# Appendix: Image-dipole correction to the polarisability of a particle on a substrate

## Premises and conventions

The half-space $z<0$ is a homogeneous, isotropic, non-magnetic substrate of relative permittivity $\varepsilon_s\neq-1$. The half-space $z>0$ is vacuum and contains a particle centred at height $h$ on the $z$ axis. SI units are used, and fields vary as $e^{-i\omega t}$, so that an absorbing medium has a relative permittivity with positive imaginary part. Four premises define the model.

1. **Quasistatic fields.** Near the particle, retardation is dropped. The fields obey the electrostatic equations, with each permittivity taken at the frequency $\omega$.
2. **Isotropic dipole response.** The particle's dipole moment is $\mathbf p=\varepsilon_0A\,\mathbf E_c$. Here $\mathbf E_c$ is the field at its centre due to all sources other than the particle itself, and $A$, a volume, is the polarisability of the isolated particle.
3. **Dipole truncation.** The substrate's reaction to the particle's higher multipoles is dropped.
4. **Driving field.** $\mathbf E_0$ denotes the field at the centre with the substrate present and the particle absent. It contains the incident wave and its reflection from the substrate.

The corrected polarisabilities are defined by $p_z=\varepsilon_0A_\perp E_{0z}$ for the direction normal to the surface and $p_x=\varepsilon_0A_\parallel E_{0x}$ for a direction parallel to it.

## Step 1: image of a point charge

Put a charge $q$ at $(0,0,h)$ and let $\rho$ be the distance from the $z$ axis. Define

$$r_1=\sqrt{\rho^2+(z-h)^2},\qquad r_2=\sqrt{\rho^2+(z+h)^2},\qquad b=\frac{\varepsilon_s-1}{\varepsilon_s+1}.$$

The trial potential is

$$\phi=\frac{q}{4\pi\varepsilon_0}\left(\frac1{r_1}-\frac b{r_2}\right)\ (z>0),\qquad \phi=\frac{q}{4\pi\varepsilon_0}\,\frac{1-b}{r_1}\ (z<0).$$

It has the required source in $z>0$ and none in $z<0$. At $z=0$ both distances equal $s=\sqrt{\rho^2+h^2}$, so $\phi$ is continuous. The normal derivatives there are

$$\partial_z\phi\big|_{0^+}=\frac{q}{4\pi\varepsilon_0}\frac{h(1+b)}{s^3},\qquad \partial_z\phi\big|_{0^-}=\frac{q}{4\pi\varepsilon_0}\frac{h(1-b)}{s^3}.$$

Since $1+b=2\varepsilon_s/(\varepsilon_s+1)$ and $1-b=2/(\varepsilon_s+1)$, the first derivative is $\varepsilon_s$ times the second. The normal component of the displacement is therefore continuous.

The solution that decays at infinity is unique. The difference of two such solutions has no sources, and its in-plane Fourier component of wavenumber $\kappa>0$ has the form $c\,e^{-\kappa|z|}$. Continuity of the normal displacement gives $-\kappa c=\varepsilon_s\kappa c$, hence $c=0$ because $\varepsilon_s\neq-1$.

In $z>0$ the substrate thus acts as a charge $-bq$ at the mirror point $(0,0,-h)$.

## Step 2: image of a dipole

A point dipole is the limit of a charge $-q$ at $\mathbf r_0$ and a charge $+q$ at $\mathbf r_0+\boldsymbol\delta$, with $q\boldsymbol\delta=\mathbf p$ held fixed as $\boldsymbol\delta\to0$. Reflection in the surface turns the displacement $(\delta_x,\delta_y,\delta_z)$ into $(\delta_x,\delta_y,-\delta_z)$, while each charge is multiplied by $-b$. The image dipole is therefore

$$\mathbf p'=b\,(-p_x,\,-p_y,\,p_z).$$

For $b>0$ a normal dipole has a parallel image, and an in-plane dipole has an antiparallel one.

## Step 3: image field at the particle centre

The field of a point dipole $\mathbf p'$ at displacement $R\,\hat{\mathbf n}$ from it is

$$\mathbf E=\frac{3\hat{\mathbf n}(\hat{\mathbf n}\cdot\mathbf p')-\mathbf p'}{4\pi\varepsilon_0R^3}.$$

From the image to the particle centre, $\hat{\mathbf n}=\hat{\mathbf z}$ and $R=2h$. Hence

$$\mathbf E_{\rm im}=\frac{(-p'_x,\,-p'_y,\,2p'_z)}{32\pi\varepsilon_0h^3}
=\frac{b\,(p_x,\,p_y,\,2p_z)}{32\pi\varepsilon_0h^3}.$$

The sign reversal of the in-plane image cancels the sign of the equatorial dipole field. Both orientations therefore have the same sign of feedback, and the normal feedback is twice the parallel one.

## Step 4: self-consistent dipole moment

The field acting on the particle is $\mathbf E_c=\mathbf E_0+\mathbf E_{\rm im}$. For the normal component, premise 2 gives

$$p_z=\varepsilon_0A\left(E_{0z}+\frac{b\,p_z}{16\pi\varepsilon_0h^3}\right)
\quad\Longrightarrow\quad
p_z\left(1-\frac{Ab}{16\pi h^3}\right)=\varepsilon_0A\,E_{0z}.$$

The parallel component follows in the same way with $32\pi$ in place of $16\pi$. Provided that the denominators are non-zero,

$$\boxed{A_\perp=\frac{A}{1-\dfrac{Ab}{16\pi h^3}},\qquad
A_\parallel=\frac{A}{1-\dfrac{Ab}{32\pi h^3}},\qquad b=\frac{\varepsilon_s-1}{\varepsilon_s+1}.}$$

The reflection of the incident wave enters through $\mathbf E_0$, and the reflection of the particle's own near field enters through the denominators. Neither is counted twice. For $\varepsilon_s=1$ or $h\to\infty$, both results reduce to $A$.

## Step 5: homogeneous sphere

Let the particle be a sphere of radius $a\le h$ and relative permittivity $\varepsilon$. The external potential, including that of the image, has no sources inside the sphere. It can be expanded about the centre in terms $r^lY_{lm}$, and the spherical boundary couples each term to a response of the same $l$ and $m$. The dipole response is thus set by the $l=1$ term, which is the potential of a uniform field $\mathbf E_c$. This confirms premise 2 for a sphere even when the image field is non-uniform.

With $\mathbf u=\mathbf p/(4\pi\varepsilon_0a^3)$ and a uniform internal field $\mathbf E_{\rm in}$, continuity of the potential and of the normal displacement at $r=a$ requires

$$\mathbf E_{\rm in}=\mathbf E_c-\mathbf u,\qquad \varepsilon\mathbf E_{\rm in}=\mathbf E_c+2\mathbf u.$$

Eliminating $\mathbf E_{\rm in}$ gives, for $\varepsilon\neq-2$,

$$A=4\pi a^3\,\frac{\varepsilon-1}{\varepsilon+2}.$$

Define $g_\perp=ba^3/(4h^3)$ and $g_\parallel=ba^3/(8h^3)$. Substitution into the boxed result yields, for $j=\perp,\parallel$,

$$A_j=4\pi a^3\,\frac{\varepsilon-1}{(1-g_j)\varepsilon+2+g_j}.$$

The pole lies at

$$\varepsilon=-\frac{2+g_j}{1-g_j}=-2-\frac{3g_j}{1-g_j}.$$

For real $\varepsilon_s>1$ and $h\ge a$, one has $0<g_j<1/4$. The substrate then moves the pole to a more negative permittivity, and it moves the normal pole further than the parallel one. At contact, $h=a$, the ratios $A_j/A$ depend on the two permittivities but not on the radius.

## Numerical illustration

Consider a model of a copper sphere of diameter 15 nm touching a silicon nitride half-space, at a vacuum wavelength of 633 nm. The sphere's relative permittivity is assumed to have real part −12 and imaginary part 1.5. The substrate's relative permittivity is assumed to be 4. The results below belong to this model.

Contact gives $h=a=$ 7.50 nm, and the substrate permittivity gives $b=$ 0.600. The vacuum phase across the distance from image to centre, $4\pi h/\lambda$, is 0.149 rad; premise 1 replaces it by zero. The isolated sphere has

- $\operatorname{Re}A=$ 6860 nm³,
- $\operatorname{Im}A=$ 233 nm³.

The boxed result then gives the following ratios.

| Orientation | $\operatorname{Re}(A_j/A)$ | $\operatorname{Im}(A_j/A)$ | $\lvert A_j/A\rvert^2$ |
|---|---:|---:|---:|
| Normal | 1.241 | 0.0102 | 1.539 |
| Parallel | 1.107 | 0.00405 | 1.226 |

For a fixed dipole orientation, the far field, including its reflection from the substrate, is linear in the dipole moment. At fixed $\mathbf E_0$, the last column is therefore the factor by which the image correction multiplies the scattered intensity in any direction where that intensity is non-zero. In this model the correction raises the intensity by 53.9 % for a normal dipole and by 22.6 % for a parallel dipole.

The intensity factor $\lvert A_j/A\rvert^2$ is plotted against the height $h$ of the sphere's centre, starting at contact, for a sphere of diameter 15 nm with $\varepsilon=$ −12 + 1.5$\,i$ and a substrate with $\varepsilon_s=$ 4. Both curves fall steeply towards 1 as the sphere is lifted, and the normal one stays above the parallel one. At $h=2a$ the correction for a normal dipole is down to 5.0 %.

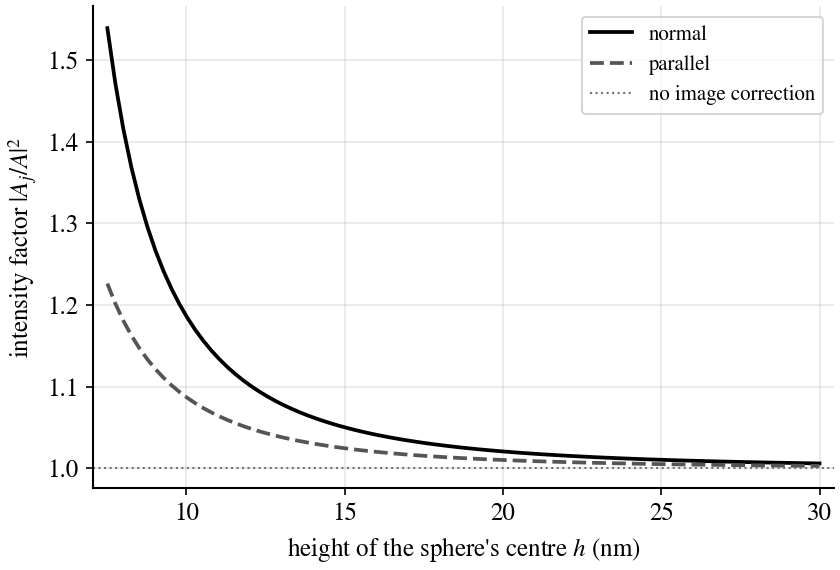

Contact also shows what premise 3 leaves out. The contact point is at distance $h$ from the image dipole and the sphere's centre is at distance $2h$, so the image field at the contact point is $2^3=8$ times that at the centre. This non-uniform field drives higher multipoles in the sphere, and the calculated factors omit the substrate's reaction to them.